Dear colleague,

A defect with three successive charge states has a ceiling on the equilibrium population of its middle state, whatever the Fermi level. I derive this ceiling for you in six problems and apply it in two more to a model of interstitial boron in silicon.

My premises are these. The defects are identical, fixed in number and independent of one another. Each is in one of three states $i=1,2,3$, holding $i-1$ electrons more than state 1. I take the charges to be $+e$, $0$ and $-e$, with $e>0$; Problems 1 to 5 make no use of this choice. State $i$ has a single energy $E_i$, that of the defect with the lattice relaxed for that charge, and a degeneracy $g_i$, which counts spin states and equivalent orientations. Both are independent of temperature and Fermi level. The defects are in equilibrium with an electron reservoir of temperature $T$ and Fermi level $\mu$, and $k$ is Boltzmann's constant.

The two transition levels are the energies needed to add the first and the second electron:

$$\varepsilon_{12}=E_2-E_1,\qquad \varepsilon_{23}=E_3-E_2 .$$

They contain no degeneracy factors and lie on the same scale as $\mu$, which increases towards the conduction band. With my choice of charges, $\varepsilon_{12}$ is the donor level $(+/0)$ and $\varepsilon_{23}$ the acceptor level $(0/-)$. The effective correlation energy is

$$U=\varepsilon_{23}-\varepsilon_{12}=E_1+E_3-2E_2 .$$

Negative $U$ means that the second electron costs less than the first, so that the acceptor level lies below the donor level.

## Problem 1. The three populations

*Find the fraction $f_i$ of the defects in each state, and the ratio of each outer population to the middle one.*

**Solution.** Each defect exchanges electrons with the reservoir, so the grand canonical distribution applies. It gives state $i$ the weight $g_i\exp(-\Omega_i/kT)$, where $\Omega_i=E_i-(i-1)\mu$. Dividing all three weights by $\exp(-E_1/kT)$ leaves

$$w_1=g_1,\qquad w_2=g_2\,e^{(\mu-\varepsilon_{12})/kT},\qquad w_3=g_3\,e^{(2\mu-\varepsilon_{12}-\varepsilon_{23})/kT}.$$

The fractions are $f_i=w_i/(w_1+w_2+w_3)$. They are positive and add up to one. The common denominator cancels in the ratios:

$$\frac{f_1}{f_2}=\frac{g_1}{g_2}\,e^{(\varepsilon_{12}-\mu)/kT},\qquad \frac{f_3}{f_2}=\frac{g_3}{g_2}\,e^{(\mu-\varepsilon_{23})/kT}. \tag{1}$$

If you raise the Fermi level, you suppress state 1 relative to the middle state, and you enhance state 3 relative to it by the same factor.

## Problem 2. A combination free of the Fermi level

*Find a relation among the three fractions that does not contain $\mu$. Show where half of $U$ appears in the energies $\Omega_i$.*

**Solution.** Multiply the two ratios (1). The Fermi level drops out and the levels combine into $\varepsilon_{12}-\varepsilon_{23}=-U$:

$$\frac{f_1f_3}{f_2^{\,2}}=\Lambda^2,\qquad \Lambda=\frac{\sqrt{g_1g_3}}{g_2}\,e^{-U/2kT}. \tag{2}$$

This is the law of mass action for the reaction in which two defects in state 2 turn into one in state 1 and one in state 3. The reaction takes no electron from the reservoir, which is why $\mu$ is absent. Its energy is $U$, so for negative $U$ it releases energy.

The definition of $\Omega_i$ gives, for every $\mu$,

$$\Omega_2-\tfrac12(\Omega_1+\Omega_3)=-\tfrac12U .$$

The lower of $\Omega_1$ and $\Omega_3$ cannot exceed their mean. For $U<0$ the middle state therefore lies at least $|U|/2$ above the lower of the outer states, wherever you put the Fermi level.

## Problem 3. The ceiling

*Prove that $f_2$ has an upper bound fixed by $\Lambda$, and find the condition for equality.*

**Solution.** Complete the square in the sum of the outer fractions:

$$f_1+f_3=2\sqrt{f_1f_3}+\left(\sqrt{f_1}-\sqrt{f_3}\right)^2 .$$

The left side is $1-f_2$, and by (2) the first term on the right is $2\Lambda f_2$. Solving for $f_2$ gives

$$f_2=\frac{1-\left(\sqrt{f_1}-\sqrt{f_3}\right)^2}{1+2\Lambda}.$$

The square is non-negative and vanishes if and only if $f_1=f_3$. Hence

$$\boxed{\,f_2\le f_{\max}=\frac{1}{1+2\,\dfrac{\sqrt{g_1g_3}}{g_2}\,e^{-U/2kT}}\,} \tag{3}$$

with equality when the two outer populations are equal. Each of them is then $\Lambda/(1+2\Lambda)$. The proof used no assumption about the sign of $U$, so (3) holds for either sign. The two levels enter through their difference: shifting both by the same energy leaves the ceiling unchanged.

## Problem 4. Position and width of the peak

*Show that some Fermi level $\mu^*$ attains the ceiling. Find $f_2$ as a function of $\mu-\mu^*$, and its full width at half maximum.*

**Solution.** Dividing the second ratio in (1) by the first gives

$$\frac{f_3}{f_1}=\frac{g_3}{g_1}\,e^{(2\mu-\varepsilon_{12}-\varepsilon_{23})/kT}.$$

This rises steadily from zero to infinity with $\mu$, so it passes through one at a single point,

$$\mu^*=\frac{\varepsilon_{12}+\varepsilon_{23}}{2}+\frac{kT}{2}\ln\frac{g_1}{g_3}. \tag{4}$$

For $g_1=g_3$ the peak lies midway between the levels. The degeneracy $g_2$ affects its height and leaves its position alone.

Put $x=(\mu-\mu^*)/kT$, so that $f_3/f_1=e^{2x}$. The two ratios (1) now have the product $\Lambda^2$ and the quotient $e^{2x}$, which makes them $f_1/f_2=\Lambda e^{-x}$ and $f_3/f_2=\Lambda e^{x}$. Normalisation gives

$$f_2=\frac{1}{1+2\Lambda\cosh x},\qquad f_1=\Lambda e^{-x}f_2,\qquad f_3=\Lambda e^{x}f_2 . \tag{5}$$

The peak is thus symmetric about $\mu^*$ even if the outer degeneracies differ. It falls to half its height where $1+2\Lambda\cosh x=2(1+2\Lambda)$, that is, where $\cosh x=2+1/(2\Lambda)$. The full width on the Fermi-level scale is

$$\Delta\mu=2kT\,\operatorname{arcosh}\!\left(2+\frac{1}{2\Lambda}\right). \tag{6}$$

As $\Lambda\to\infty$ this tends to $2kT\ln(2+\sqrt3)$. If you make $U$ more and more negative at fixed temperature, the height of the peak goes to zero while its width approaches a limit set by $kT$.

## Problem 5. Temperature dependence, and what one reading tells you

*For $U<0$, find how the ceiling varies with temperature. Then suppose that you know an equilibrium middle-state fraction $f_{\rm r}$ but not the Fermi level. What follows for $U$?*

**Solution.** Dropping the 1 in the denominator of (3) gives a simpler upper bound,

$$f_{\max}<\frac{1}{2\Lambda}=\frac{g_2}{2\sqrt{g_1g_3}}\,e^{-|U|/2kT},$$

which exceeds $f_{\max}$ by the factor $1+1/(2\Lambda)$. This factor tends to one as $T\to0$, since $\Lambda$ then grows without limit.

With $\beta=1/kT$, equation (2) gives $d\Lambda/d\beta=-U\Lambda/2$. The Arrhenius slope of the ceiling is therefore

$$E_{\rm app}=-\frac{d\ln f_{\max}}{d\beta}=-\frac U2\,\frac{2\Lambda}{1+2\Lambda}=-\frac U2\,(1-f_{\max}). \tag{7}$$

For negative $U$ this is positive, so the ceiling rises with temperature. At low temperature the slope tends to $|U|/2$, the least separation found in Problem 2. As $T\to\infty$ the ceiling approaches $g_2/(g_2+2\sqrt{g_1g_3})$ from below. The slope (7) belongs to the peak, so it describes a sample whose Fermi level is kept at $\mu^*$ at each temperature.

Your reading must obey $f_{\rm r}\le1/(1+2\Lambda)$, or $2\Lambda\le(1-f_{\rm r})/f_{\rm r}$. Insert $\Lambda$ from (2), take the logarithm and multiply by $-2kT$, which reverses the inequality:

$$U\ge-2kT\,\ln\!\left[\frac{g_2}{2\sqrt{g_1g_3}}\;\frac{1-f_{\rm r}}{f_{\rm r}}\right]. \tag{8}$$

With known degeneracies, one reading thus gives you a lower bound on $U$. The bound equals $U$ if the reading was taken at $\mu^*$.

## Problem 6. The doping that reaches the ceiling

*A homogeneous, neutral semiconductor contains the defects at concentration $N$. It also contains fully ionised shallow dopants of net concentration $D$, donors minus acceptors. Take Boltzmann statistics for the free carriers. Express $f_2$ through the mean defect charge, and find the doping $D^*$ at which $f_2=f_{\max}$.*

**Solution.** By (5), the mean charge of a defect in units of $e$ and its derivative are

$$Q=f_1-f_3=-\frac{2\Lambda\sinh x}{1+2\Lambda\cosh x},\qquad \frac{dQ}{dx}=-\frac{2\Lambda\,(2\Lambda+\cosh x)}{(1+2\Lambda\cosh x)^2}.$$

So $Q$ falls steadily from $+1$ to $-1$ and vanishes at the peak. The identity $(f_1+f_3)^2-(f_1-f_3)^2=4f_1f_3$ becomes, with (2),

$$(1-f_2)^2-Q^2=4\Lambda^2f_2^{\,2}.$$

As a quadratic in $1/f_2$ this has the roots $(1\pm S)/(1-Q^2)$, where $S=\sqrt{Q^2+4\Lambda^2(1-Q^2)}$. Since $S>|Q|$, the lower sign gives $1/f_2<1$, which no fraction can satisfy. Therefore

$$f_2=\frac{1-Q^2}{1+\sqrt{Q^2+4\Lambda^2(1-Q^2)}}, \tag{9}$$

and $Q=0$ returns (3).

Let $E_c$ and $E_v$ be the band edges and $N_c$ and $N_v$ their effective densities of states. At the peak the electron and hole concentrations are

$$n^*=N_c\,e^{-(E_c-\mu^*)/kT},\qquad p^*=N_v\,e^{-(\mu^*-E_v)/kT}.$$

At any other Fermi level they are $n=n^*e^x$ and $p=p^*e^{-x}$. Neutrality, $p-n+D+NQ=0$, then reads

$$D=n^*e^{x}-p^*e^{-x}-NQ(x). \tag{10}$$

The right side increases steadily from $-\infty$ to $+\infty$, so each doping fixes one value of $x$. The peak $x=0$ requires

$$D^*=n^*-p^*, \tag{11}$$

which is independent of $N$, because the defects carry no net charge there. Subtracting (11) from (10) gives

$$D-D^*=n^*(e^x-1)+p^*(1-e^{-x})-NQ .$$

All three terms on the right have the sign of $x$, so $|Q|\le|D-D^*|/N$. If you increase $N$ at fixed doping, $Q$ is forced towards zero. The defects then pin the Fermi level at $\mu^*$, and by (9) the middle state approaches its ceiling.

## Problem 7. Neutral interstitial boron in silicon

*Model interstitial boron by the states $\mathrm{B}_i^+$, $\mathrm{B}_i^0$ and $\mathrm{B}_i^-$ at 300 K. Assume a donor level 0.15 eV and an acceptor level 0.40 eV below $E_c$, and assume the degeneracies 1, 2 and 1, in that order. For the band gap of silicon use the compiled value of 1.12 eV (listed by Wing, 2021). Find the largest neutral fraction and the position and width of its peak. Could a neutral fraction of 0.05, a made-up reading, be an equilibrium value?*

**Solution.** The levels and degeneracies are assumed, so the results here and in Problem 8 are those of the model.

The acceptor level lies below the donor level, and $U$ = −0.25 eV. With $kT$ = 25.9 meV, the exponent $-U/2kT$ is 4.84, and (2) gives $\Lambda$ = 62.9. The ceiling (3) is

$f_{\max}$ = 0.00788, or 0.788 percent.

At the peak each charged state holds 49.6 percent of the defects. By (4), the peak lies 0.275 eV below $E_c$, which is 0.845 eV above $E_v$. Its full width (6) is 68.3 meV, against the limiting value of 68.1 meV. The Arrhenius slope (7) is 0.124 eV.

If you place the Fermi level at the donor level instead, the weights of Problem 1 give $f_2=g_2/(g_1+g_2+g_3e^{-U/kT})$, which is 1.26 × 10⁻⁴. More than 99 in 100 of the defects are then negative, since the Fermi level is already $|U|$ above the acceptor level.

The fraction of the defects in each charge state, from (5), is plotted on a logarithmic scale against the Fermi level, for the assumed levels and degeneracies at 300 K. The neutral fraction touches its ceiling of 0.00788 at $\mu^*$, midway between the two levels, where the positive and negative fractions cross. On either side one charged state takes over, and the neutral fraction falls off almost exponentially.

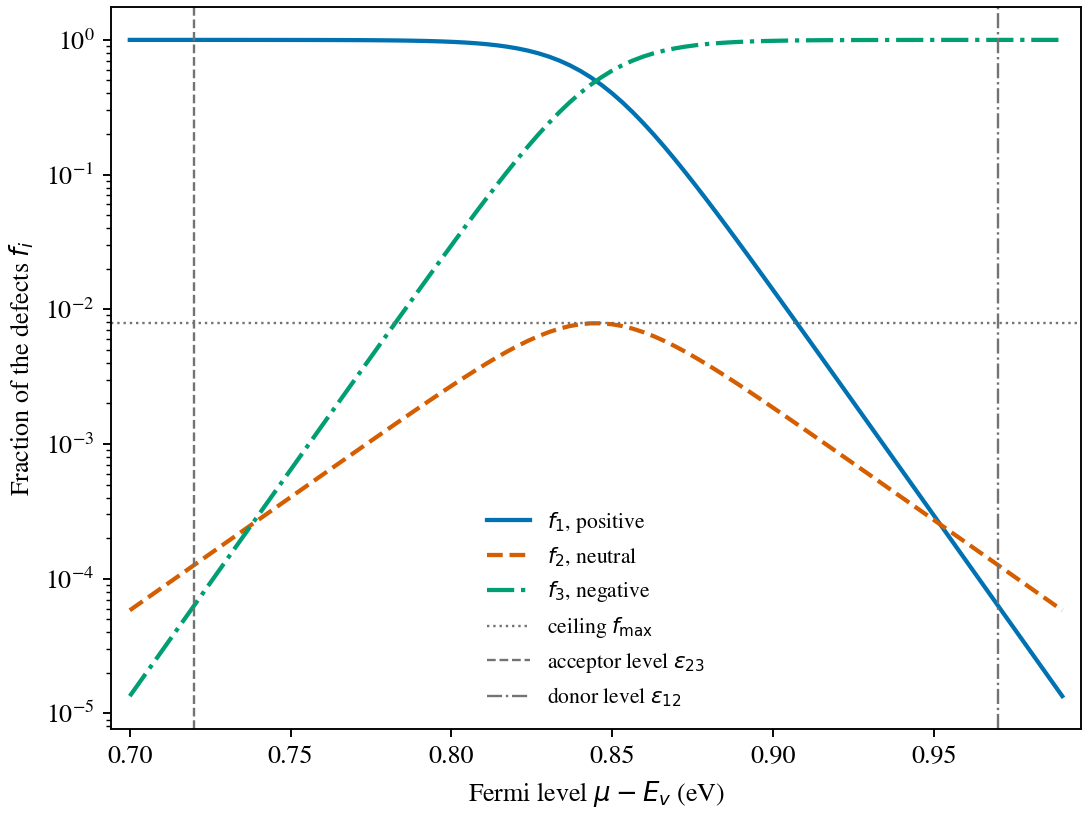

The ceiling depends on the assumed $U$ through the exponential in (3). Lowering $U$ by 0.05 eV would change it to 0.00301, and raising $U$ by the same amount would change it to 0.0205.

For the made-up reading, (8) requires $U\ge$ −0.152 eV. The model's $U$ is lower than this, so no Fermi level makes that reading an equilibrium value of the model.

## Problem 8. The neutral concentration against doping

*Let the crystal of Problem 7 contain $N$ = 1.0 × 10¹⁶ cm⁻³ of these defects. Assume $N_c$ = 3.0 × 10¹⁹ cm⁻³ and $N_v$ = 1.0 × 10¹⁹ cm⁻³. Under the premises of Problem 6, find the doping that gives the most neutral boron, and follow the neutral concentration from p-type to n-type doping.*

**Solution.** At the peak, $n^*$ = 7.20 × 10¹⁴ cm⁻³ and $p^*$ = 6.4 × 10⁴ cm⁻³. By (11) you need a net donor concentration $D^*$ = 7.20 × 10¹⁴ cm⁻³. For other dopings I solve (10) for $x$ and insert the root in (5). The fourth row is the peak.

| $D$ (cm⁻³) | $\mu-E_v$ (eV) | $Q$ | $f_2$ | $Nf_2$ (cm⁻³) |
|---|---|---|---|---|
| −2.0 × 10¹⁶ | 0.179 | 1.000 | 1.01 × 10⁻¹³ | 1010 |
| −5.0 × 10¹⁵ | 0.829 | 0.539 | 0.00663 | 6.63 × 10¹³ |
| 0 | 0.843 | 0.067 | 0.00786 | 7.86 × 10¹³ |
| 7.2 × 10¹⁴ | 0.845 | 0 | 0.00788 | 7.88 × 10¹³ |
| 5.0 × 10¹⁵ | 0.856 | -0.391 | 0.00725 | 7.25 × 10¹³ |
| 1.0 × 10¹⁷ | 0.970 | -1.000 | 1.27 × 10⁻⁴ | 1.27 × 10¹² |

With no net doping, the defects themselves hold the Fermi level near $\mu^*$, and the neutral fraction is 99.8 percent of its ceiling. In the second and fifth rows, where $|D|=N/2$, it is still above three quarters of the ceiling. In the first and last rows $|D|$ exceeds $N$. Since $|Q|<1$, the defects cannot compensate the dopants there; free carriers take up the remaining charge, and the neutral fraction drops below a tenth of the ceiling.

Whatever doping you choose, this model of interstitial boron in equilibrium at 300 K has at most 0.788 percent of its defects neutral, or 7.88 × 10¹³ cm⁻³, and it reaches that value when $\mathrm{B}_i^+$ and $\mathrm{B}_i^-$ are equally numerous.